Dear colleague,

The fields at the two surfaces of your germanium body determine the difference of the electron densities there, whatever the two high-k stacks are. For an undoped body that holds electrons as its sole charge,

$$\frac{\varepsilon}{2}\left(E_1^2-E_2^2\right)=k_BT\,(n_1-n_2). \tag{1}$$

Here $E_1,n_1$ and $E_2,n_2$ are the field and the electron density at surfaces 1 and 2, both taken just inside the semiconductor. Below I derive this from stated premises, rewrite it in terms of gate charges, and then work through one body with unequal stacks.

## Conventions and premises

The coordinate $x$ runs across the body from surface 1 at $x=0$ to surface 2 at $x=t$. The elementary charge $q$ is positive, $\psi(x)$ is the electrostatic potential, and $E=-d\psi/dx$ is the field component along $+x$. A field that enters the body from gate 1 is therefore positive, while a field that enters from gate 2 is negative. I write $V_T=k_BT/q$ for the thermal voltage.

The premises are these:

1. The channel is long, so that $\psi$ at the cross-section considered depends on $x$ alone in Poisson's equation.
2. The body has one permittivity $\varepsilon$ throughout, no dopants, no trapped charge and no holes. Its charge density is $-qn$.
3. The temperature and the electron quasi-Fermi level are constant across the body.
4. The electrons obey Boltzmann statistics with a conduction band edge that follows $-q\psi$, without quantum confinement.

Premises 3 and 4 give the density as

$$n(x)=n_r\,e^{\psi(x)/V_T}, \tag{2}$$

where $n_r$ is the density at the place where $\psi=0$. A different choice of the zero of $\psi$ changes $n_r$ but leaves $n(x)$ as it is.

## The derivation

**Step 1: Poisson's equation.** Premises 1 and 2 turn Gauss's law into

$$\varepsilon\frac{dE}{dx}=-qn. \tag{3}$$

**Step 2: the density gradient.** Differentiating equation (2) and using $d\psi/dx=-E$ gives

$$\frac{dn}{dx}=\frac{n}{V_T}\frac{d\psi}{dx}=-\frac{qnE}{k_BT}. \tag{4}$$

**Step 3: a common term.** Multiply equation (3) by $E$, and equation (4) by $k_BT$:

$$\frac{d}{dx}\left(\frac{\varepsilon E^2}{2}\right)=\varepsilon E\frac{dE}{dx}=-qnE,\qquad \frac{d}{dx}\left(k_BTn\right)=-qnE.$$

The right-hand sides are identical. Subtracting the first equation from the second shows that

$$\Pi\equiv k_BT\,n(x)-\frac{\varepsilon E(x)^2}{2} \tag{5}$$

has zero derivative, so it has the same value at every $x$ in the body.

**Step 4: the two surfaces.** Equating $\Pi$ at $x=0$ and $x=t$ gives

$$k_BTn_1-\frac{\varepsilon E_1^2}{2}=k_BTn_2-\frac{\varepsilon E_2^2}{2},$$

which rearranges to equation (1). No step used a gate bias, an insulator thickness or a symmetry of the device. Within the premises, the relation thus holds for any two gate biases and any two stacks.

The result is also a balance of forces. The electric force on the electrons per unit area is

$$-\int_0^t qnE\,dx=-\frac{\varepsilon}{2}\left(E_1^2-E_2^2\right),$$

by the first equation of step 3. An ideal gas at density $n$ has pressure $k_BTn$. Surface 1 pushes the gas along $+x$ with pressure $k_BTn_1$, and surface 2 pushes it along $-x$ with $k_BTn_2$. The total force vanishes when equation (1) holds.

## The same relation in gate charges

Integrating equation (3) across the body gives the sheet density

$$N=\int_0^t n\,dx=\frac{\varepsilon}{q}(E_1-E_2). \tag{6}$$

Factor the difference of squares in equation (1) and insert equation (6):

$$n_1-n_2=\frac{qN}{k_BT}\,\frac{E_1+E_2}{2}. \tag{7}$$

The density difference is set by the sheet density and the mean of the two surface fields.

Now suppose that the insulators and their interfaces carry no charge. Gauss's law then gives the gate charges per area as $\sigma_1=\varepsilon E_1$ and $\sigma_2=-\varepsilon E_2$. The minus sign appears because the field from gate 2 enters the body along $-x$. Equations (6) and (7) become

$$\sigma_1+\sigma_2=qN,\qquad n_1-n_2=\frac{(\sigma_1+\sigma_2)(\sigma_1-\sigma_2)}{2\varepsilon k_BT}. \tag{8}$$

Since $N>0$, the sum $\sigma_1+\sigma_2$ is positive, and the sign of $n_1-n_2$ is the sign of $\sigma_1-\sigma_2$. The denser surface faces the gate with the algebraically larger charge. The two surface densities are equal precisely when the gates carry equal charges, even if the stacks and biases differ.

The two gate charges fix the difference $n_1-n_2$ through equation (8). To obtain $n_1$ and $n_2$ separately, I next solve for the whole profile.

## The profile between the surfaces

Set $y=n^{-1/2}$. Equation (4) gives

$$\frac{dy}{dx}=-\frac12 n^{-3/2}\frac{dn}{dx}=\frac{qE}{2k_BT}\,y.$$

Differentiate once more, and replace $dE/dx$ by equation (3):

$$\frac{d^2y}{dx^2}=\left[-\frac{q^2n}{2\varepsilon k_BT}+\frac{q^2E^2}{4(k_BT)^2}\right]y=-\frac{q^2\Pi}{2\varepsilon(k_BT)^2}\,y.$$

The factor multiplying $y$ is constant by equation (5), so the nonlinear problem has become a linear one. For $\Pi>0$ its solutions are sines and cosines.

It is convenient to use pure numbers. With $j=1,2$ for the two surfaces, define

$$e_j=\frac{E_jt}{V_T},\quad \nu_j=\frac{q n_jt^2}{\varepsilon V_T},\quad u_j=\frac{\psi_j}{V_T},\quad s=\frac{x}{t}.$$

In these variables equation (1) reads $(e_1^2-e_2^2)/2=\nu_1-\nu_2$. With

$$\theta^2=\frac{\nu_1}{2}-\frac{e_1^2}{4}>0,$$

the solution that has the correct density and field at surface 1 is

$$n=\frac{n_1}{Y(s)^2},\qquad Y(s)=\cos\theta s+\frac{e_1}{2\theta}\sin\theta s. \tag{9}$$

Indeed $Y(0)=1$ and $Y'(0)=e_1/2$, where the prime means $d/ds$. At surface 2 the equation for $dy/dx$ and equation (2) give

$$e_2=\frac{2Y'(1)}{Y(1)},\qquad u_2=u_1-2\ln Y(1). \tag{10}$$

## The two stacks as boundary conditions

Treat each stack as one charge-free insulating layer of thickness $d_j$ and permittivity $\varepsilon_i$, with capacitance per area $C_j=\varepsilon_i/d_j$. Let $U_j$ be the effective gate potential, meaning the bias less its work-function offset, on the same scale as $\psi$. Stack $j$ then has no field when $\psi_j=U_j$. Continuity of the displacement gives

$$\varepsilon E_1=C_1(U_1-\psi_1),\qquad \varepsilon E_2=-C_2(U_2-\psi_2). \tag{11}$$

With $c_j=C_jt/\varepsilon$ and $g_j=U_j/V_T$, the first condition is $e_1=c_1(g_1-u_1)$. Equation (2) gives $\nu_1=\nu_re^{u_1}$, where $\nu_r=qn_rt^2/(\varepsilon V_T)$. Every quantity in equations (9) and (10) is thereby a function of $u_1$. The second condition is then one equation for one unknown:

$$e_2+c_2(g_2-u_2)=0. \tag{12}$$

A solution of this problem is unique. Suppose two potentials $\psi_a$ and $\psi_b$ both satisfied it, and let $\delta=\psi_a-\psi_b$. Multiply the difference of their Poisson equations by $\delta$, integrate by parts, and use equation (11) at the ends:

$$\frac{q}{\varepsilon}\int_0^t\delta\,(n_a-n_b)\,dx=-\frac{C_1\delta(0)^2+C_2\delta(t)^2}{\varepsilon}-\int_0^t\left(\frac{d\delta}{dx}\right)^2dx.$$

By equation (2), $n_a-n_b$ has the same sign as $\delta$, so the left side cannot be negative. The right side cannot be positive. Both sides vanish, and hence $\delta=0$ throughout the body.

## A germanium body with unequal high-k stacks

Take a body of thickness 10 nm at 300 K. Its relative permittivity is 16.2, the compiled static value at 300 K from the Ioffe Institute. The stacks are model layers with an assumed relative permittivity of 20 and thicknesses $d_1=$ 3 nm and $d_2=$ 6 nm. The effective gate potentials are $U_1=$ 0.1 V and $U_2=$ 0.08 V, and the assumed reference density is $n_r=$ 10¹⁷ cm$^{-3}$. The numbers that follow belong to this model body.

The thermal voltage is 25.9 mV, and the stack capacitances are $C_1=$ 0.0590 F/m² and $C_2=$ 0.0295 F/m². Equation (12) has the root $u_1=$ 3.062, which corresponds to $\psi_1=$ 79.2 mV. Equation (10) then gives $\psi_2=$ 62.0 mV.

At this root $\theta=$ 1.37, which is real and smaller than $\pi$, and $Y(1)=$ 1.39 is positive. The zeros of $Y$ are spaced by $\pi/\theta>1$ in $s$, so at most one could lie within the body. A single simple zero would give $Y$ opposite signs at the two ends, whereas both end values are positive. The density is therefore finite throughout the body, and the root gives the unique solution.

| Quantity | Surface 1 | Surface 2 |
|---|---:|---:|
| Field $E_j$ (V/cm) | 8.58 × 10⁴ | −3.70 × 10⁴ |
| Density $n_j$ (cm$^{-3}$) | 2.14 × 10¹⁸ | 1.10 × 10¹⁸ |
| $\varepsilon E_j^2/2$ (Pa) | 5277 | 983.8 |
| $k_BTn_j$ (Pa) | 8851 | 4558 |

The field term drops by 4293 Pa from surface 1 to surface 2, and the pressure term drops by 4293 Pa. This is equation (1) in numbers.

Do the two terms also keep step between the surfaces? The plot shows $k_BTn$, $\varepsilon E^2/2$ and their difference $\Pi$ across the 10 nm body at 300 K, with the stacks above and the gate potentials held at $U_1=$ 0.1 V and $U_2=$ 0.08 V. Both terms fall from surface 1 to a common minimum and then rise towards surface 2, while $\Pi$ stays at 3574 Pa throughout.

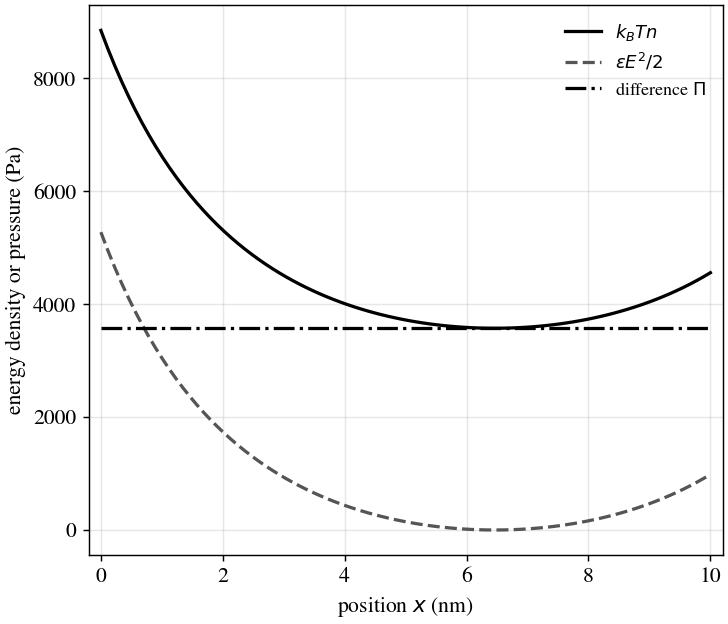

The fields have opposite signs, so both gates attract electrons and the field vanishes at a plane inside the body. Equation (4) shows that the density falls from surface 1 to that plane and rises beyond it. The minimum density follows from equation (5) with $E=0$:

$$n_0=n_1-\frac{\varepsilon E_1^2}{2k_BT}.$$

Its value is 8.63 × 10¹⁷ cm$^{-3}$.

Finally, the sheet density from equation (6) is $N=$ 1.10 × 10¹² cm$^{-2}$, and the mean surface field is 2.44 × 10⁴ V/cm. Equation (7) turns these two values into $n_1-n_2=$ 1.04 × 10¹⁸ cm$^{-3}$. Surface 1 is denser by a factor of 1.94, as the larger charge on gate 1 requires.